\section{Interleaving against multi-cell upsets: a six-cell model}

A particle strike flips a contiguous run of cells in one row of a fully depleted SOI SRAM. The row is modelled as follows. The leftmost flipped cell is the start of the run. Each further cell to the right flips with probability $q$, $0<q<1$, if its left neighbour has flipped, and the run ends at the first cell that does not flip. If the row does not cut the run off, its length $L$ obeys
\begin{equation}
P(L=l)=(1-q)\,q^{\,l-1},\qquad l=1,2,\dots
\label{eq:geo}
\end{equation}
Since $L>m$ requires $m$ successive extensions, $P(L>m)=q^m$, and the mean length is
\begin{equation}
\langle L\rangle=\sum_{m=0}^{\infty}P(L>m)=\frac{1}{1-q}.
\end{equation}
Short clusters are represented by an assumed extension probability $q=$ 0.2, which gives a mean length of 1.25 cells. All numbers below belong to this model.

\subsection{Code and layout}

Each word is protected by a single-error-correcting (SEC) code, whose decoder changes at most one cell per word. All cells are correct before the strike, and the row is read before another strike arrives. An event is called uncorrectable if at least one stored codeword is not restored. This happens exactly when some word contains two or more flipped cells: one flip is corrected, whereas two or more cannot be undone by changing at most one cell.

The smallest such code with one data bit has three cells. A code of length $n$ with two codewords must assign each codeword its own set of $n+1$ patterns, namely the codeword itself and its $n$ single-error versions. Hence
\begin{equation}
2(n+1)\le 2^n ,
\end{equation}
which fails for $n=1$ and $n=2$ and holds with equality for $n=3$. The codewords 000 and 111, decoded by majority, realise this case.

Two words, $A$ and $B$, are the fewest that can be interleaved. The model therefore has six cells, in the order
\begin{equation}
A_1\;B_1\;A_2\;B_2\;A_3\;B_3 .
\label{eq:layout}
\end{equation}

\subsection{Closed solution}

Let the run start at $A_1$. The row cuts it off after six cells, so the number of flipped cells is $K=\min(L,6)$. Its distribution is
\begin{equation}
P(K=k)=(1-q)q^{k-1}\quad(1\le k\le5),\qquad P(K=6)=q^5 .
\end{equation}
The last entry collects every run that would have had six or more cells. Counting the flips in each word gives the complete list of events.

\begin{center}
\begin{tabular}{cccccc}
$K$ & flips in $A$ & flips in $B$ & SEC result & probability & value (\%)\\
\hline
1 & 1 & 0 & restored & $1-q$ & 80\\
2 & 1 & 1 & restored & $q(1-q)$ & 16\\
3 & 2 & 1 & uncorrectable & $q^2(1-q)$ & 3.20\\
4 & 2 & 2 & uncorrectable & $q^3(1-q)$ & 0.640\\
5 & 3 & 2 & uncorrectable & $q^4(1-q)$ & 0.128\\
6 & 3 & 3 & uncorrectable & $q^5$ & 0.0320
\end{tabular}
\end{center}

The uncorrectable fraction is the sum of the last four rows:
\begin{equation}
U_2=(1-q)(q^2+q^3+q^4)+q^5=(q^2-q^5)+q^5=q^2 .
\label{eq:u2}
\end{equation}
Its value is 4\%.

For comparison, let the same six cells be laid out without interleaving, as $A_1A_2A_3B_1B_2B_3$. A run that starts at $A_1$ now puts two flips into word $A$ as soon as $K\ge2$. The uncorrectable fraction is therefore
\begin{equation}
U_1=1-P(K=1)=q ,
\end{equation}
or 20\%. Two-way interleaving multiplies the uncorrectable fraction by $q$.

\subsection{General statement}

Now let a row hold $I$ words of $n\ge2$ cells each, $N=nI$ cells in all, with cell $c$ assigned to word $c \bmod I$. Two cells belong to the same word if and only if their distance is a multiple of $I$. Let the run start at cell $s\le N-I$, so that cell $s+I$ exists.

If $L\le I$, all distances within the run are smaller than $I$. Each word then has at most one flip, and the event is correctable. If $L\ge I+1$, cells $s$ and $s+I$ have both flipped. They share a word, and the event is uncorrectable. Therefore
\begin{equation}
U_I=P(L>I)=\sum_{l=I+1}^{\infty}(1-q)q^{l-1}=q^I .
\label{eq:general}
\end{equation}

For $I=2$ this is the result \eqref{eq:u2} of the six-cell model. The agreement is exact although the model has a finite row: the outcome is decided by whether the third cell flips, and cutting off the run after six cells does not change that event.

\subsection{Choosing the number of ways}

Let the uncorrectable fraction be required not to exceed $\varepsilon$, with $0<\varepsilon<1$. Taking logarithms of $q^I\le\varepsilon$ gives $I\ln q\le\ln\varepsilon$. Division by the negative number $\ln q$ reverses the inequality:
\begin{equation}
I\ge\frac{\ln\varepsilon}{\ln q},\qquad
I_{\min}=\left\lceil\frac{\ln\varepsilon}{\ln q}\right\rceil .
\label{eq:design}
\end{equation}

For a target of 5\%, the bound is 1.86, so $I_{\min}=$ 2. The six-cell model meets this target, and the layout without interleaving misses it. For a target of 0.01\%, the bound is 5.72, so $I_{\min}=$ 6. The uncorrectable fraction is then 0.00640\%, whereas one way fewer would leave 0.0320\%.

The uncorrectable fraction $U_I=q^I$ is plotted against the extension probability $q$, with the number of ways $I$ held fixed along each curve and the run starting at $s\le N-I$. At the assumed $q=$ 0.2, the curve for $I=2$ is the first to lie below the looser target, and the curve for $I=6$ the first below the stricter one. Every curve rises with $q$, and two ways no longer meet the looser target once $q$ exceeds 0.224.

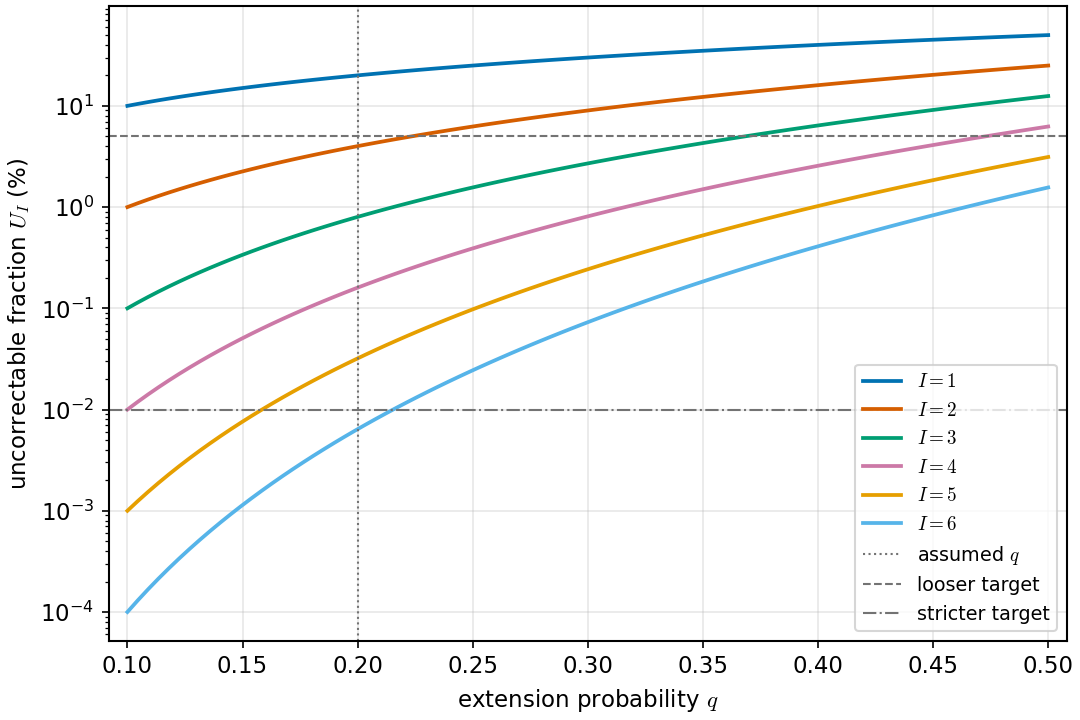

\subsection{Runs that start near the edge}

Equation \eqref{eq:general} applies to starts $s\le N-I$. To include the other starts, define the $N\times N$ matrix
\begin{equation}
T_{ij}=q\,\delta_{j,i+1}.
\end{equation}
Its element $T_{ij}$ is the probability that a run which has reached cell $i$ extends to cell $j=i+1$. Multiplying $m$ such steps gives
\begin{equation}
(T^m)_{ij}=q^m\delta_{j,i+m},
\end{equation}
which is the probability that a run starting at $i$ reaches cell $j=i+m$. An event is uncorrectable when the run reaches the cell at distance $I$ from its start. If every cell is equally likely to be the start, the mean uncorrectable fraction is
\begin{equation}
\overline U_I=\frac1N\sum_{i,j=1}^{N}(T^I)_{ij}
=\frac{N-I}{N}\,q^I=\left(1-\frac1n\right)q^I .
\label{eq:edge}
\end{equation}
The last $I$ starts contribute zero, because the row ends before a second cell of any word can flip.

In the six-cell model $n=3$ and $I=2$, so $\overline U_2=2q^2/3$, or 2.67\%. As $n\to\infty$ at fixed $I$, the mean \eqref{eq:edge} tends to $q^I$. For every finite $n$ it is smaller than $q^I$, so an $I$ that satisfies \eqref{eq:design} also keeps the mean over uniformly distributed starts below $\varepsilon$.